# The enhanced Mack model from a two-state surface site

**At the formula.** Let $m$ be the fraction of dissolution inhibitor left after exposure, with $m=1$ in unexposed resist, and let $1-m$ be the fraction converted into a product that aids dissolution. For positive constants $R_\text{resin}$, $k_e$, $k_i$ and exponents $n,l\ge 1$, the enhanced Mack development rate is

$$R(m)=R_\text{resin}\,\frac{1+k_e(1-m)^n}{1+k_i m^l}. \tag{1}$$

The numerator falls and the denominator rises with $m$, so the extremes lie at the ends: $R_\text{max}=R(0)=R_\text{resin}(1+k_e)$ and $R_\text{min}=R(1)=R_\text{resin}/(1+k_i)$. The selectivity is

$$\sigma=\frac{R_\text{max}}{R_\text{min}}=(1+k_e)(1+k_i). \tag{2}$$

The logarithm of (1) separates numerator from denominator, and differentiation gives the log-slope

$$G=-\frac{d\ln R}{dm}=\underbrace{\frac{n k_e(1-m)^{n-1}}{1+k_e(1-m)^n}}_{G_e}+\underbrace{\frac{l k_i m^{l-1}}{1+k_i m^l}}_{G_i}. \tag{3}$$

**At the quotient: a mechanism that produces it.** Take one column of resist, made of layers of thickness $a$, with $m$ uniform and constant during development. Its top site is either free (F) or blocked (B). Three random events occur at constant rates:

- A free site is blocked by inhibitor at the rate $b=b_1m$.
- A blocked site is freed by developer at the rate $u$.
- A free site dissolves at the rate $w=w_0+w_1(1-m)$, the sum of a plain and a product-assisted channel, and uncovers a new free site.

A blocked site does not dissolve. Dissolution leads from F to F and therefore drops out of the balance of probabilities,

$$\frac{dp_B}{dt}=b\,p_F-u\,p_B,\qquad p_F+p_B=1.$$

The steady state has $p_F=u/(u+b)$, and the surface recedes at the speed

$$R=a\,w\,p_F=a w_0\,\frac{1+(w_1/w_0)(1-m)}{1+(b_1/u)\,m}. \tag{4}$$

This is (1) with $n=l=1$ and

$$R_\text{resin}=aw_0,\qquad k_e=w_1/w_0,\qquad k_i=b_1/u.$$

Enhancement is a ratio of two dissolution rates, and inhibition is a ratio of blocking to unblocking.

**At the steady state: no fast equilibrium was assumed.** Let $\tau_F$ and $\tau_B$ be the mean times until the top layer is gone, starting from each state. Conditioning on the first event gives

$$\tau_F=\frac{1}{w+b}+\frac{b}{w+b}\,\tau_B,\qquad \tau_B=\frac1u+\tau_F,$$

so $\tau_F=(1+b/u)/w$. The speed $a/\tau_F$ equals (4) for any ratio of $w$ to $u$. Each layer starts free, so a film of thickness $d$, a whole number of layers, clears in the mean time $d/R$.

**At the two factors of the selectivity.** At $m=0$ the site is never blocked and both channels are open, which makes it faster than $R_\text{resin}$ by $1+k_e$. At $m=1$ the assisted channel is shut and the site is free for a fraction $1/(1+k_i)$ of the time. The ratio of the two speeds is (2). The prefactor $R_\text{resin}$ is thus neither end rate: the site reaches it at $m=k_e/(k_e+k_i)$, where the two effects cancel.

**At the two terms of the slope.** Differentiating the logarithm of (4) gives

$$G=\frac{1}{1/k_e+1-m}+\frac{1}{1/k_i+m}, \tag{5}$$

in agreement with (3) at $n=l=1$. The denominators add to the constant $D=1+1/k_e+1/k_i$, so $G$ is smallest where they are equal:

$$m_*=\tfrac12\left(1+\frac1{k_e}-\frac1{k_i}\right),\qquad G(m_*)=\frac4D.$$

This point lies inside the interval if $|1/k_e-1/k_i|<1$. Both terms of (5) are convex, so the first-order site has no interior maximum of the log-slope.

**At the link between (2) and (3).** For any allowed exponents, integration gives

$$\int_0^1G_e\,dm=\ln(1+k_e),\qquad \int_0^1G_i\,dm=\ln(1+k_i). \tag{6}$$

The area under the log-slope is $\ln\sigma$. Each constant fixes the area of its own term, and each exponent distributes that area over $m$.

**At “diluted developer”.** Let $x$ be the concentration of tetramethylammonium hydroxide (TMAH) relative to a reference strength. Assume that both dissolution channels and the unblocking step are first order in hydroxide, while blocking is independent of it. With $w_0$, $w_1$ and $u$ now denoting the values at $x=1$,

$$R_\text{resin}=x\,aw_0,\qquad k_e=\frac{w_1}{w_0},\qquad k_i=\frac{b_1}{xu}.$$

Under these premises dilution raises $k_i$ and leaves $k_e$, and hence $G_e$, unchanged. The factor $x$ in $R_\text{resin}$ cancels from both $\sigma$ and $G$.

Take the assumed model parameters $a$ = 1 nm, $w_0$ = 10 s⁻¹, $w_1$ = 100 s⁻¹, $b_1$ = 200 s⁻¹ and $u$ = 10 s⁻¹. All numbers below belong to this model. They give $k_e$ = 10 and, at $x=1$, a smallest log-slope of 3.48 at $m_*$ = 0.525.

| Quantity | $x=1$ | $x=1/2$ | $x=1/4$ |
|---|---|---|---|
| $k_i$ | 20 | 40 | 80 |
| $R_\text{max}$ (nm/s) | 110 | 55 | 27.5 |
| $R_\text{min}$ (nm/s) | 0.476 | 0.122 | 0.0309 |
| $\sigma$ | 231 | 451 | 891 |
| $G_e$ at $m=1/2$ | 1.67 | 1.67 | 1.67 |
| $G_i$ at $m=1/2$ | 1.82 | 1.90 | 1.95 |

**At the table: where the added selectivity goes.** Fourfold dilution multiplies $\sigma$ by 3.86, but multiplies $G(1/2)$ by the smaller factor 1.04. The reason is that $G_i=p_B/m$ with $p_B<1$. At fixed $m>0$ the inhibition term rises with $k_i$ toward the ceiling $1/m$, which is 2 at the midpoint.

By (6) the area must still grow. When $k_i$ rises to $k_i'$, the area gained between $0$ and $m$ is $\ln[(1+k_i'm)/(1+k_im)]$. Half of the total gain therefore lies below

$$m_h=\frac{q-1}{k_i'-qk_i},\qquad q=\sqrt{\frac{1+k_i'}{1+k_i}}.$$

For the fourfold dilution $m_h$ = 0.0237, so half of the gain in $\ln\sigma$ falls in resist that has less than a twentieth of its inhibitor left.

The curves of $G_i$ for the three developer strengths run together just under the ceiling $1/m$ over most of the composition range and separate only at small $m$, where each levels off at its own $k_i$ = 20, 40 or 80. The plot shows the two terms of (5) against $m$ on logarithmic axes, with $m_h$ marked. The enhancement term $G_e$, with $k_e$ = 10, is a single curve for all three strengths.

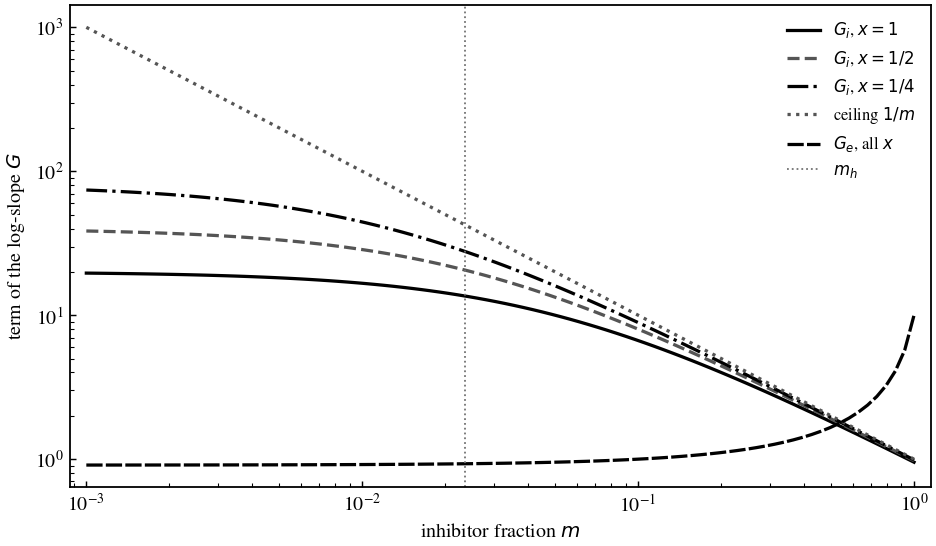

**At the word “contrast”.** The slope $G$ is taken with respect to composition. For first-order exposure, $m=e^{-CE}$ with dose $E$ and rate constant $C$, the slope with respect to dose is

$$\gamma=\frac{d\ln R}{d\ln E}=-m\ln m\,(G_e+G_i),$$

which splits in the same way. Clearing the film in a mean time $t_d$ requires the rate $R_c=d/t_d$. For $R_\text{min}<R_c<R_\text{max}$, solving (4) gives the composition needed,

$$m_c=\frac{R_\text{max}-R_c}{k_eR_\text{resin}+k_iR_c}.$$

For $d$ = 100 nm and $t_d$ = 30 s:

| Quantity | $x=1$ | $x=1/2$ | $x=1/4$ |
|---|---|---|---|
| $m_c$ | 0.640 | 0.282 | 0.0829 |
| Clearing dose, $CE=-\ln m_c$ | 0.446 | 1.27 | 2.49 |
| $\gamma$ at $m_c$ | 1.03 | 1.60 | 2.37 |

Each dilution step raises both the contrast at clearing and the dose required.

**At the general exponents.** The two-state solution did not use the dependence of $b$ and $w$ on $m$. Assuming rate laws of higher order, $b=b_1m^l$ and $w=w_0+w_1(1-m)^n$, therefore reproduces (1) in full, with the same selectivity. For $0<m<1$, (3) then reads

$$G=\frac{n\,\theta_e}{1-m}+\frac{l\,p_B}{m},$$

where $\theta_e=w_1(1-m)^n/w$ is the share of layers removed by the assisted channel.

For $l>1$ the inhibition term acquires a peak. Its derivative vanishes at $k_im^l=l-1$, which lies inside the interval if $k_i>l-1$, and there

$$m_p=\left(\frac{l-1}{k_i}\right)^{1/l},\qquad G_i(m_p)=(l-1)^{1-1/l}\,k_i^{1/l}.$$

With an assumed $l$ = 4, fourfold dilution moves the peak from $m_p$ = 0.622 to 0.440 and raises it from 4.82 to 6.82.

**At the premise behind the split.** Return to $n=l=1$ and $x=1$, and let a blocked site also dissolve, at a rate $v$, uncovering a free one. The return rate from B to F becomes $u+v$. With $\kappa=b_1/(u+v)$,

$$R=a(wp_F+vp_B)=a\,\frac{w+v\kappa m}{1+\kappa m},\qquad G=\frac{w_1-v\kappa}{w+v\kappa m}+\frac{\kappa}{1+\kappa m}.$$

The first term now contains the blocking constant $\kappa$ as well as the dissolution rates. Setting $v=0$ restores (5): the enhancement term is independent of the inhibition constant because blocking changes the time for which the site can dissolve and leaves its channels of dissolution unchanged.